# Limits and scaling of two trial functions for H₂

**Student:** My variational Monte Carlo curve for the H₂ triplet is a list of noisy numbers. What can I check it against?

**Lecturer:** Its limits. Clamp two protons a distance $R$ apart and take the nonrelativistic Coulomb Hamiltonian, proton repulsion included. The constants $\hbar$, $m_e$ and $e^2/4\pi\varepsilon_0$ form one length, the bohr, and one energy, the hartree (27.2 eV). In these units separated atoms have energy $-1$. With orbitals $a=\sqrt{\zeta^3/\pi}\,e^{-\zeta r_a}$ and $b$ likewise on the two protons, the Heitler–London functions are

$$\Psi_\pm=a(1)b(2)\pm b(1)a(2),$$

plus for the singlet, minus for the triplet. Sampling $\Psi^2$ estimates the mean $E$ and variance $\sigma^2$ of the local energy $H\Psi/\Psi$.

**Student:** That leaves two parameters to scan, $\zeta$ and $R$.

**Lecturer:** Kinetic energy scales as inverse length squared and Coulomb energy as inverse length, so $E=\zeta^2T(w)+\zeta V(w)$ with $w=\zeta R$. We need these integrals at unit exponent and separation $w$:

$$S=\langle a|b\rangle=e^{-w}(1+w+w^2/3),\qquad K=\langle a|r_a^{-1}|b\rangle=e^{-w}(1+w),$$

$$J=\langle a|r_b^{-1}|a\rangle=\frac1w-e^{-2w}\Big(1+\frac1w\Big).$$

The repulsion between densities $a^2$ and $b^2$ is $J'$, and that between two densities $ab$ is Sugiura's integral $K'$:

$$J'=\frac1w-e^{-2w}\Big(\frac1w+\frac{11}8+\frac{3w}4+\frac{w^2}6\Big),$$

$$K'=\frac{e^{-2w}}5\Big(\frac{25}8-\frac{23w}4-3w^2-\frac{w^3}3\Big)+\frac6{5w}\Big[S^2\Lambda+\bar S^2\,\mathrm{Ei}(-4w)-2S\bar S\,\mathrm{Ei}(-2w)\Big].$$

Here $\bar S=S(-w)$, $\Lambda=\gamma+\ln w$, $\gamma$ is Euler's constant and Ei the exponential integral. Using $-\tfrac12\nabla^2a=(1/r_a-\tfrac12)a$ at unit exponent,

$$T_\pm=\frac{1\pm(2SK-S^2)}{1\pm S^2},\qquad V_\pm=\frac1w+\frac{J'-2J-2\pm(K'-4SK)}{1\pm S^2}.$$

At $\zeta=1$ they add to

$$E_\pm=-1+\frac1R+\frac{J'-2J\pm(K'-2SK)}{1\pm S^2}.$$

**Student:** Does varying $\zeta$ buy anything?

**Lecturer:** At fixed $w$ with $V<0$ the minimum is $-V^2/4T$, at $\zeta=-V/2T$. The singlet well deepens from 3.16 eV at $R=$ 1.64 to 3.78 eV at $R=$ 1.41, with $\zeta=$ 1.17. For the triplet, minimize at fixed $R$; the repulsion $\Delta=E_-+1$ survives at each distance listed:

| $R$ (bohr) | $\Delta$ at $\zeta=1$ (eV) | best $\zeta$ | $\Delta$ at best $\zeta$ (eV) |
|---|---|---|---|
| 0.5 | 51.7 | 0.753 | 48.9 |
| 1.4 | 10.1 | 0.934 | 9.97 |
| 2 | 4.19 | 0.980 | 4.18 |
| 4 | 0.239 | 1.00 | 0.239 |

**Student:** But $\Psi_-$ vanishes as $R\to0$. Your formula becomes zero over zero.

**Lecturer:** Then expand. Through order $w^3$,

$$S=1-\frac{w^2}6,\quad K=1-\frac{w^2}2+\frac{w^3}3,\quad J=1-\frac{2w^2}3+\frac{2w^3}3,$$

$$J'=\frac58-\frac{w^2}{12},\qquad K'=\frac58-\frac{w^2}4.$$

Dividing by $1-S^2=w^2/3+O(w^4)$ gives $T_-=3-2w$ and $V_-=1/w-7/2$, up to $O(w^2)$. Hence

$$E_-=\frac1R+3\zeta^2-\frac72\zeta-2\zeta^3R+O(R^2).$$

The best exponent tends to $7/12$, and the electronic energy $E_--1/R$ to $-49/48$.

**Student:** That is poor! One electron bound to the merged charge 2, with the other far away, already has $-2$.

**Lecturer:** Yes, so this trial function misses by at least 26.6 eV in that limit. Define the crossover from merged to separate orbitals by $S^2=1/2$; it lies at $w=$ 1.56. For large $w$, $T\to1$ and $V\to-2$, so the best exponent tends to 1. At $\zeta=1$ the pure powers in $1/R+J'-2J$ cancel, and $\mathrm{Ei}(-x)\sim-e^{-x}/x$ gives

$$\Delta=R^3e^{-2R}\Big[\frac{28}{45}-\frac{2\Lambda}{15}+\frac1R\Big(\frac73-\frac{4\Lambda}5\Big)+O\Big(\frac{\Lambda}{R^2}\Big)\Big].$$

**Student:** The logarithm eventually makes your repulsion negative.

**Lecturer:** It does, and the full formulas put the triplet below the singlet beyond a crossing at $R=$ 49.8. The true spatial ground state is nodeless, hence symmetric, hence a singlet. The crossing belongs to the trial functions: two upper bounds need not be ordered like the energies they bound.

**Student:** Then I would use molecular orbitals, $g=a+b$ and $u=a-b$.

**Lecturer:** For the triplet nothing changes, since $g(1)u(2)-u(1)g(2)=-2\Psi_-$. The singlet $g(1)g(2)$ adds to $\Psi_+$ the ionic terms $a(1)a(2)+b(1)b(2)$, with equal weight at large $R$. There the covalent energy is $\zeta^2-2\zeta$, and the ionic one has in addition the on-site repulsion $5\zeta/8$ and the attraction $-1/R$. Averaging, up to exponentially small terms,

$$E_{\rm MO}=\zeta^2-2\zeta+\frac{5\zeta}{16}-\frac1{2R}.$$

The best limit is $-(27/32)^2$, at $\zeta=27/32$, which is 7.84 eV above two atoms.

**Student:** Heitler–London does dissociate correctly. Surely its tail is easy to sample?

**Lecturer:** Compute the variance. At $\zeta=1$ the product $a(1)b(2)$ has local energy $-1+U$, with $U=1/R+1/r_{12}-1/r_{1b}-1/r_{2a}$. Measure each electron from its own proton, with the $z$ axis from $a$ to $b$:

$$U=\frac{x_1x_2+y_1y_2-2z_1z_2}{R^3}+\frac{q_{12}-q_{21}}{R^4}+\dots,$$

$$q_{12}=\tfrac32\big[z_1(3z_2^2-r_2^2)-2z_2(x_1x_2+y_1y_2)\big].$$

Different multipoles are orthogonal, and exchange terms decay exponentially. With $\langle x^2\rangle=1$ and $\langle r^4\rangle=45/2$,

$$\sigma^2=\frac6{R^6}+\frac{135}{R^8}+O(R^{-10}).$$

The two terms are equal at $R=$ 4.74. A detuned exponent makes each atom's local energy $-\zeta^2/2+(\zeta-1)/r$, leaving a floor $\sigma^2\to2\zeta^2(\zeta-1)^2$, which takes over near $|\zeta-1|=\sqrt3/R^3$.

**Student:** So at $\zeta=1$ the noise vanishes, and I win.

**Lecturer:** The signal vanishes faster. A relative standard error $f$ in $\Delta$ takes $N=\sigma^2/(f\Delta)^2$ independent samples, which grows as $e^{4R}/R^{12}$ apart from logarithmic factors. At $R=$ 10, $\Delta$ is 0.0114 meV, while the two-term variance gives $\sigma=$ 73.8 meV. For $f=$ 0.1 you need 4.2 × 10⁹ samples.

The plot below compares the triplet repulsion $\Delta$, from the full formula and from its large-$R$ expansion, with the noise $\sigma$ from the two-term variance, all at $\zeta=1$. The noise falls only as a power of $R$, while the signal falls almost exponentially. The widening gap on the logarithmic axis is the ratio $\sigma/\Delta$, and the number of samples you need grows as its square.

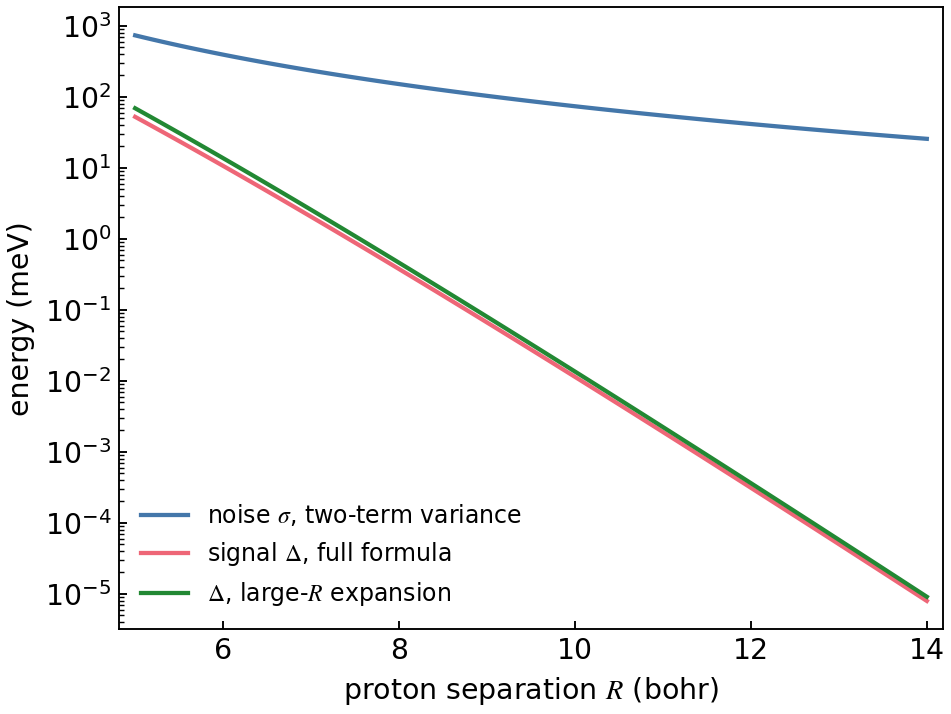

